# Why does the heat capacity of van der Waals nitrogen jump at the critical point?

## Question

I model N₂ in a sealed, rigid cell as a van der Waals fluid,

$$p=\frac{nkT}{1-bn}-an^2,\qquad n=\frac NV,$$

with assumed positive constants $a$ and $b$, and I fill the cell to the critical density. Since $p$ is linear in $T$,

$$\left(\frac{\partial C_V}{\partial V}\right)_T=T\left(\frac{\partial^2p}{\partial T^2}\right)_V=0,$$

so $C_V$ should keep its dilute-gas value at every density. How can it then jump by $\tfrac92Nk$ at $T_c$? How do this jump and the exponents $\beta,\gamma,\delta,\alpha$ follow, with their amplitudes? I would like two derivations by different methods, and the premises of each.

## Answer

Your identity holds for one homogeneous phase. Below $T_c$ the cell holds liquid and vapour, and heating it changes their densities and their amounts. The energy this takes is the extra heat capacity. The first derivation below expands the free energy about the critical point. The second solves the coexistence conditions in closed form and differentiates the internal energy.

### Premises and conventions

Each homogeneous phase obeys your equation of state, with $0<bn<1$ and $k$ the Boltzmann constant. The dilute gas has the heat capacity $c_0Nk$ with constant $c_0$. The cell is in equilibrium, and the volumes, energies and free energies of coexisting phases add, with no interface term and no external field.

At the critical point $\partial p/\partial n$ and $\partial^2p/\partial n^2$ vanish, so $kT/(1-bn)^2=2an$ and $bkT/(1-bn)^3=a$. Dividing one condition by the other gives $1-bn=2bn$, and hence

$$n_c=\frac1{3b},\qquad kT_c=\frac{8a}{27b},\qquad p_c=\frac{a}{27b^2},\qquad Z_c\equiv\frac{p_c}{n_ckT_c}=\frac38 .$$

With $\rho$ the mass density, define

$$r=\frac{n}{n_c}=\frac{\rho}{\rho_c}=1+\phi,\qquad \theta=\frac T{T_c}=1+t,\qquad P=\frac p{p_c}.$$

The equation of state and its slope become

$$P=\frac{8\theta r}{3-r}-3r^2,\qquad \frac{\partial P}{\partial r}=\frac{6\,[\,4\theta-r(3-r)^2\,]}{(3-r)^2}. \tag{1}$$

On $0<r<3$ the function $r(3-r)^2$ has a single maximum, of height 4, at $r=1$. For $\theta>1$ the whole isotherm is therefore stable. For $\theta<1$ one unstable interval, which contains $r=1$, separates a vapour branch ($g$) from a liquid branch ($l$).

At a common pressure, the chemical potentials of these branches differ by an amount whose pressure derivative is the difference of their volumes per molecule. That derivative keeps its sign, so each temperature has at most one coexisting pair.

The exponents and amplitudes are defined by the leading behaviour near the critical point:

- $\phi_{l,g}\simeq\pm B|t|^\beta$ at coexistence, with the upper sign for the liquid.
- $p_c\kappa_T\simeq\Gamma_\pm|t|^{-\gamma}$, where $\kappa_T=n^{-1}(\partial n/\partial p)_T$. Here $\Gamma_+$ refers to $t>0$ and $r=1$, and $\Gamma_-$ to either coexisting phase taken by itself.
- $P-1\simeq D\,\mathrm{sgn}(\phi)\,|\phi|^\delta$ at $t=0$.
- $C_V\propto|t|^{-\alpha}$ at mean density $r=1$, so that finite, nonzero limits on both sides mean $\alpha=0$.

### Derivation 1: Landau expansion of the free energy

**The free energy.** Integrate $p=-(\partial F/\partial V)_{T,N}$ at fixed temperature. The free energy per volume, in units of $p_c$, is

$$\psi(r,\theta)\equiv\frac{F}{Vp_c}=\frac83\,\theta r\ln\frac{r}{3-r}-3r^2+r\,h(\theta), \tag{2}$$

where $h$ is the constant of integration. The reduced chemical potential is $\mu=\partial\psi/\partial r$, and $P=r\mu-\psi$ returns (1). The heat capacity $C_V=-T(\partial^2F/\partial T^2)_{V,N}$ reads

$$\frac{C_V}{Nk}=-\frac{Z_c\,\theta}{r}\,\frac{\partial^2\psi}{\partial\theta^2}. \tag{3}$$

The first two terms of (2) drop out of this derivative. The dilute limit then fixes $h''=-8c_0/(3\theta)$, and a homogeneous phase has $C_V=c_0Nk$ at every density, as you found.

**The expansion.** Since $r(3-r)^2=4-3\phi^2+\phi^3$,

$$\frac{\partial^2\psi}{\partial r^2}=\frac{24\,\theta}{r(3-r)^2}-6=6t+\frac92\,\theta\phi^2+O(\phi^3). \tag{4}$$

Integrating twice from $\phi=0$ gives

$$\psi=\psi_0(\theta)+\mu_0(\theta)\,\phi+3t\phi^2+\frac38\,\theta\phi^4+O(\phi^5), \tag{5}$$

where $\psi_0$ and $\mu_0$ are the values of $\psi$ and $\mu$ for the homogeneous fluid at $r=1$. Both are analytic at $\theta=1$.

**Coexistence.** A tangent to $\psi(r)$ has slope $\mu$ and intercept $-P$. Two phases with equal chemical potential and pressure thus share a tangent. Subtracting a linear function does not move the points of contact, so the first two terms of (5) can be set aside.

For $t<0$ put $t=-\varepsilon^2$ and $\phi=\varepsilon x$. Then

$$W(x,\varepsilon)\equiv\frac{\psi-\psi_0-\mu_0\phi}{\varepsilon^4}=-3x^2+\frac38x^4+O(\varepsilon)=\frac38\,(x^2-4)^2-6+O(\varepsilon),$$

and $W$ is analytic in $x$ and $\varepsilon$. With primes for derivatives in $x$, a common tangent of slope $\sigma$ satisfies

$$W'(x_l)=W'(x_g)=\sigma,\qquad W(x_l)-W(x_g)=\sigma\,(x_l-x_g).$$

At $\varepsilon=0$ the completed square shows the solution: $x_{l,g}=\pm2$ and $\sigma=0$, with the tangent at height $-6$.

The Jacobian determinant of the three conditions with respect to $(x_l,x_g,\sigma)$ has the magnitude $4W''(2)W''(-2)$ there. It is nonzero because $W''(\pm2)=12$. By the implicit function theorem the solution continues as a power series in $\varepsilon$, and

$$\phi_{l,g}=\pm2|t|^{1/2}+O(t). \tag{6}$$

**Compressibility.** From $P=r\mu-\psi$ follows $dP=r\,d\mu$ on an isotherm, so

$$\frac1{p_c\kappa_T}=r\frac{\partial P}{\partial r}=r^2\frac{\partial^2\psi}{\partial r^2}.$$

For $t>0$ and $\phi=0$, equation (4) makes this $6t$. At coexistence, (4) and (6) give for either phase

$$\frac1{p_c\kappa_T}=-6|t|+\frac92\cdot4|t|+O(|t|^{3/2})=12|t|+O(|t|^{3/2}).$$

**Critical isotherm.** At $t=0$, equation (5) gives $\mu-\mu_0=\tfrac32\phi^3+O(\phi^4)$. Integrating $dP=(1+\phi)\,d\mu$ from the critical point yields

$$P-1=\frac32\phi^3+O(\phi^4).$$

**Heat capacity.** Free energies add, so a mixture of the two phases has its $\psi$ on the common tangent. The critical isochore is $x=0$, where the tangent has the height $-6+O(\varepsilon)$. The equilibrium free energy of the cell is therefore

$$\psi_{\rm eq}=\begin{cases}\psi_0(\theta), & t>0,\\ \psi_0(\theta)-6t^2+O(\varepsilon^5), & t<0.\end{cases}$$

The remainder is a power series in $\varepsilon$ and may be differentiated term by term. Each derivative in $t$ lowers the power of $\varepsilon$ by two. The first derivative of $\psi_{\rm eq}$ is continuous at $t=0$, so the cell takes up no latent heat there. The second derivative is lower by 12 on the cold side, and (3) gives

$$\frac{C_V(T_c^-)-C_V(T_c^+)}{Nk}=\frac38\cdot12=\frac92 .$$

### Derivation 2: parametric coexistence curve and internal energy

This route starts again from (1) and uses no result of the first.

**Equal pressures.** Take as variable the free volume per molecule in units of $b$,

$$w=\frac{V-Nb}{Nb}=\frac3r-1,\qquad P=\frac{8\theta}{w}-\frac{27}{(1+w)^2}. \tag{7}$$

The critical point lies at $w=2$. Write the two coexisting values as

$$w_g=me^{y},\qquad w_l=me^{-y},\qquad y>0,$$

and abbreviate

$$G=(1+w_l)(1+w_g)=1+2m\cosh y+m^2 .$$

Setting $P(w_l)=P(w_g)$ and cancelling the factor $w_g-w_l$ leaves

$$\frac{8\theta}{w_lw_g}=\frac{27\,(2+w_l+w_g)}{G^2}.$$

This gives the temperature, and substitution in (7) gives the saturation pressure $P_s$:

$$\theta=\frac{27\,m^2(1+m\cosh y)}{4G^2},\qquad P_s=\frac{27\,(m^2-1)}{G^2}. \tag{8}$$

**Equal areas.** Along an isotherm the chemical potential changes by $(V/N)\,dp$. Its equality in the two phases is thus, after an integration by parts, Maxwell's rule

$$\int_{w_l}^{w_g}(P-P_s)\,dw=0 .$$

Between neighbouring roots of $P=P_s$ the integrand keeps its sign, so a solution joins the two outer, stable roots. With $\ln(w_g/w_l)=2y$ and $w_g-w_l=2m\sinh y$, the rule becomes

$$16\,\theta y-\frac{54\,m\sinh y}{G}-2mP_s\sinh y=0 .$$

Insert (8), use $G+m^2-1=2m(m+\cosh y)$, and cancel the common factor proportional to $m^2/G^2$. What remains is linear in $m$:

$$y\,(1+m\cosh y)=(m+\cosh y)\sinh y,$$

$$m(y)=\frac{\sinh y\cosh y-y}{y\cosh y-\sinh y}. \tag{9}$$

Equations (8) and (9) give the coexistence curve in closed form, with $y$ as parameter.

**Approach to the critical point.** The numerator of (9) is $\tfrac23y^3+\tfrac2{15}y^5+\dots$ and the denominator is $\tfrac13y^3+\tfrac1{30}y^5+\dots$. So $m$ is even and analytic at $y=0$. Up to terms of order $y^4$,

$$m=2+\frac{y^2}5,\qquad m^2=4+\frac45y^2,\qquad m\cosh y=2+\frac65y^2,\qquad G=9+\frac{16}5y^2 .$$

Adding the relative changes of the three factors of $\theta$ in (8) gives

$$t=\left(\frac15+\frac25-\frac{32}{45}\right)y^2+O(y^4)=-\frac{y^2}9+O(y^4). \tag{10}$$

Hence $y=3|t|^{1/2}[1+O(t)]$. Since $w_{l,g}-2=\mp2y+O(y^2)$, the densities are

$$\phi_{l,g}=\frac{2-w_{l,g}}{1+w_{l,g}}=\pm\frac23y+O(y^2)=\pm2|t|^{1/2}+O(t).$$

**Compressibility.** Differentiate (7) and use the factorisation $4(1+w)^3-27w^2=(w-2)^2(4w+1)$:

$$\frac1{p_c\kappa_T}=-(1+w)\frac{\partial P}{\partial w}=\frac{8(1+w)}{w^2}\left[t+\frac{(w-2)^2(4w+1)}{4(1+w)^3}\right].$$

At $w=2$ this equals $6t$. At coexistence the prefactor tends to 6, and the bracket is

$$-\frac{y^2}9+\frac{(2y)^2}{12}+O(y^3)=\frac29y^2+O(y^3).$$

The product is $\tfrac43y^2$ to leading order, which is $12|t|$ by (10).

**Critical isotherm.** At $\theta=1$, bringing (1) over a common denominator produces a perfect cube:

$$P-1=\frac{8r-(1+3r^2)(3-r)}{3-r}=\frac{3(r-1)^3}{3-r}=\frac{3\phi^3}{2-\phi}.$$

Its leading term is $\tfrac32\phi^3$.

**Heat capacity.** The energy equation gives $(\partial U/\partial V)_T=T(\partial p/\partial T)_V-p=an^2$. Apart from a constant, a homogeneous phase therefore has the energy $c_0kT-an$ per molecule, and $an_c=\tfrac98kT_c$. Above $T_c$ this yields $C_V=c_0Nk$.

Below $T_c$ let the liquid fill the fraction $\lambda$ of the cell. On the critical isochore $\lambda r_l+(1-\lambda)r_g=1$. The attractive energy per volume is $-an^2$ in each phase, so we need the volume average of $r^2$. Eliminating $\lambda$ gives

$$\lambda r_l^2+(1-\lambda)r_g^2=1+Q,\qquad Q=(r_l-1)(1-r_g).$$

Thus $Q$ is the variance of the reduced density over the cell, and

$$\frac{U}{NkT_c}=c_0\theta-\frac98\,(1+Q).$$

In terms of the parameter,

$$Q=\frac{(2-w_l)(w_g-2)}{G}=\frac{4m\cosh y-m^2-4}{G}=\frac49y^2+O(y^4).$$

Differentiating $U$ along the coexistence curve gives the heat capacity of the two-phase cell:

$$\frac{C_V}{Nk}=c_0-\frac98\,\frac{dQ/dy}{d\theta/dy}. \tag{11}$$

As $y\to0$, $dQ/dy\simeq\tfrac89y$ and $d\theta/dy\simeq-\tfrac29y$. Their ratio tends to $-4$, and $C_V/(Nk)\to c_0+\tfrac92$. The jump is the rate at which heating removes the density variance, and with it the extra binding energy of the separated state.

### Result

Both routes give the same leading behaviour.

| Quantity | Leading form | Exponent | Amplitude |
|---|---|---|---|
| $(\rho_{l,g}-\rho_c)/\rho_c$ | $\pm2(-t)^{1/2}$ | $\beta=\tfrac12$ | $B=2$ |
| $p_c\kappa_T$ above $T_c$, at $\rho_c$ | $1/(6t)$ | $\gamma=1$ | $\Gamma_+=\tfrac16$ |
| $p_c\kappa_T$ at coexistence | $1/(-12t)$ | $\gamma=1$ | $\Gamma_-=\tfrac1{12}$ |
| $p/p_c-1$ at $T_c$ | $\tfrac32(\rho/\rho_c-1)^3$ | $\delta=3$ | $D=\tfrac32$ |
| $C_V$ at mean density $\rho_c$ | finite jump | $\alpha=0$ | $\Delta C_V=\tfrac92Nk$ |

The compressibility ratio is $\Gamma_+/\Gamma_-=2$, and the larger heat capacity lies on the cold side.

### Your nitrogen cell

Take a molecular mass $M$ of 28 amu. Assume $c_0$ = 2.5, which describes a rigid linear molecule with three translational and two rotational classical degrees of freedom. The constants $a$ and $b$ cancel from $C_V/(Nk)$ at given $T/T_c$, so they need no values. All numbers below belong to this model.

The specific heat is $c_V=C_V/(NM)$. Above $T_c$ it is 742.4 J/(kg K). As $T_c$ is approached from below it tends to 2079 J/(kg K). The jump is 1336 J/(kg K), and the two limits stand in the ratio 2.8.

At a finite distance below $T_c$, solve (8) and (9) for $y$ and evaluate (11):

| $1-T/T_c$ | $y$ | $\rho_l/\rho_c$ | $\rho_g/\rho_c$ | $C_V/(Nk)$ | $c_V$ in J/(kg K) |
|---|---|---|---|---|---|
| 0.001 | 0.0949 | 1.064 | 0.937 | 6.995 | 2077 |
| 0.01 | 0.302 | 1.203 | 0.805 | 6.950 | 2064 |
| 0.05 | 0.690 | 1.462 | 0.579 | 6.747 | 2003 |
| 0.1 | 1.00 | 1.657 | 0.426 | 6.491 | 1927 |
| 0.2 | 1.52 | 1.933 | 0.240 | 5.972 | 1773 |

Read from the bottom row upwards, the table follows the cell as it warms. The heat capacity rises towards $(c_0+\tfrac92)Nk$, and at $T_c$ it drops to $c_0Nk$.

Compared with a homogeneous phase, which keeps $C_V/(Nk)=c_0$, the two-phase cell has the larger heat capacity over the whole plotted range of $1-T/T_c$. The curve is (11) at mean density $\rho_c$ with $c_0$ = 2.5, and the points are the rows of the table. It reaches the limit $c_0+\tfrac92$ of the Landau expansion only as $T\to T_c$, at the left edge, and the gap between the two horizontal lines is the jump.

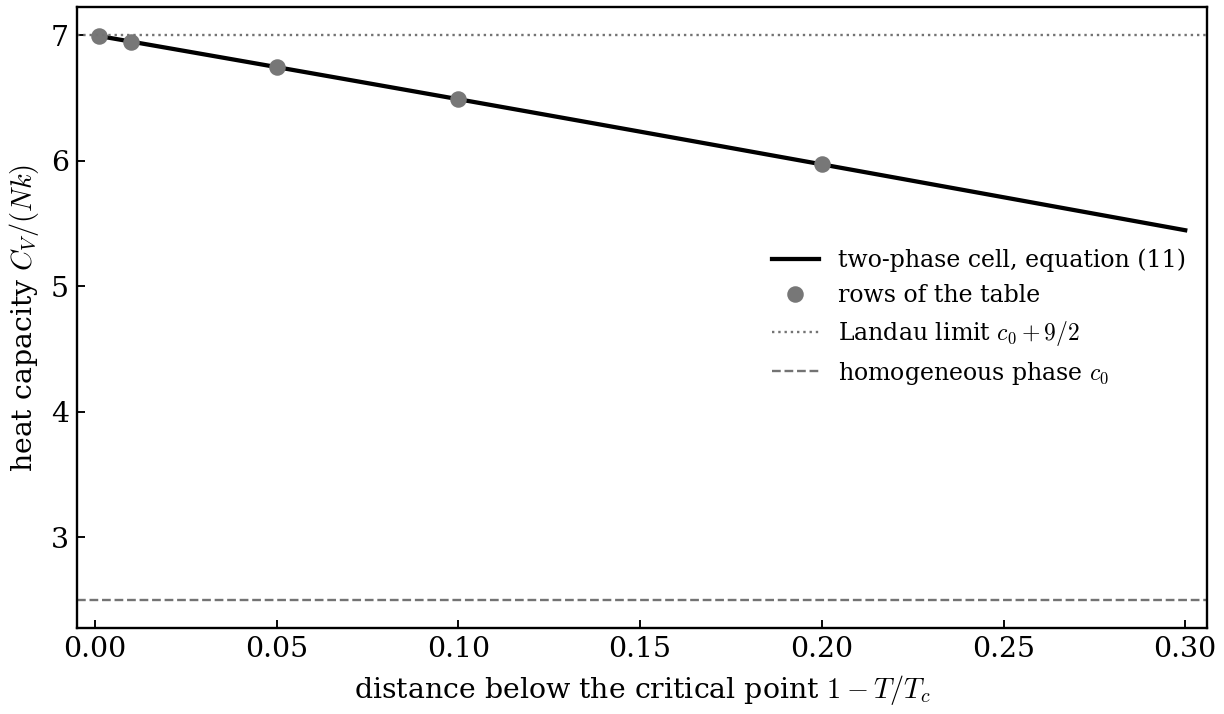

### What each route assumes

**Both routes** assume equilibrium, uniform phases that obey one equation of state, and additivity with no interface term. The mean density has to be $\rho_c$, so that the cell enters the two-phase region at the critical point. The constant $c_0$ adds equally to both sides and cancels from the jump.

**The first route** assumes that the homogeneous free energy is analytic in density and temperature at the critical point. Apart from terms constant or linear in $\phi$, its expansion must begin with $A_2t\phi^2+A_4\phi^4$, with $A_2$ and $A_4$ positive. Further terms, such as $t\phi^3$ and $\phi^5$, are of order $\varepsilon^5$ or higher and vanish from $W$ as $\varepsilon\to0$. Repeating the steps with general coefficients gives

$$B^2=\frac{A_2}{2A_4},\qquad \Gamma_+=\frac1{2A_2},\qquad \Gamma_-=\frac1{4A_2},\qquad D=4A_4,\qquad \frac{\Delta C_V}{Nk}=\frac{Z_cA_2^2}{2A_4}=\frac{Z_cB^2}{2\Gamma_+}.$$

The four exponents and $\Gamma_+/\Gamma_-=2$ therefore hold for any free energy with these properties. The van der Waals equation supplies the values $A_2=3$, $A_4=\tfrac38$ and $Z_c=\tfrac38$. The results of this route are limits for $t\to0$.

**The second route** assumes the full form (7) over the whole interval from $w_l$ to $w_g$, including the unstable part over which Maxwell's rule integrates. It also uses the temperature independence of $a$ and $b$, which makes the interaction energy per molecule $-an$. It needs no expansion to reach (8), (9) and (11), so these hold at a finite distance below $T_c$ as well. The exponent $\beta=\tfrac12$ arises because $\theta$ is even in $y$, with a nonzero quadratic term, while $r_l-r_g$ is odd, with a nonzero linear term.

Since $Q\simeq B^2|t|$, the second route gives the jump as $\tfrac98B^2Nk$, while the first gives $Z_cB^2Nk/(2\Gamma_+)$. They agree because $Z_c/(2\Gamma_+)=\tfrac98=an_c/(kT_c)$, and with $B=2$ both equal $\tfrac92Nk$.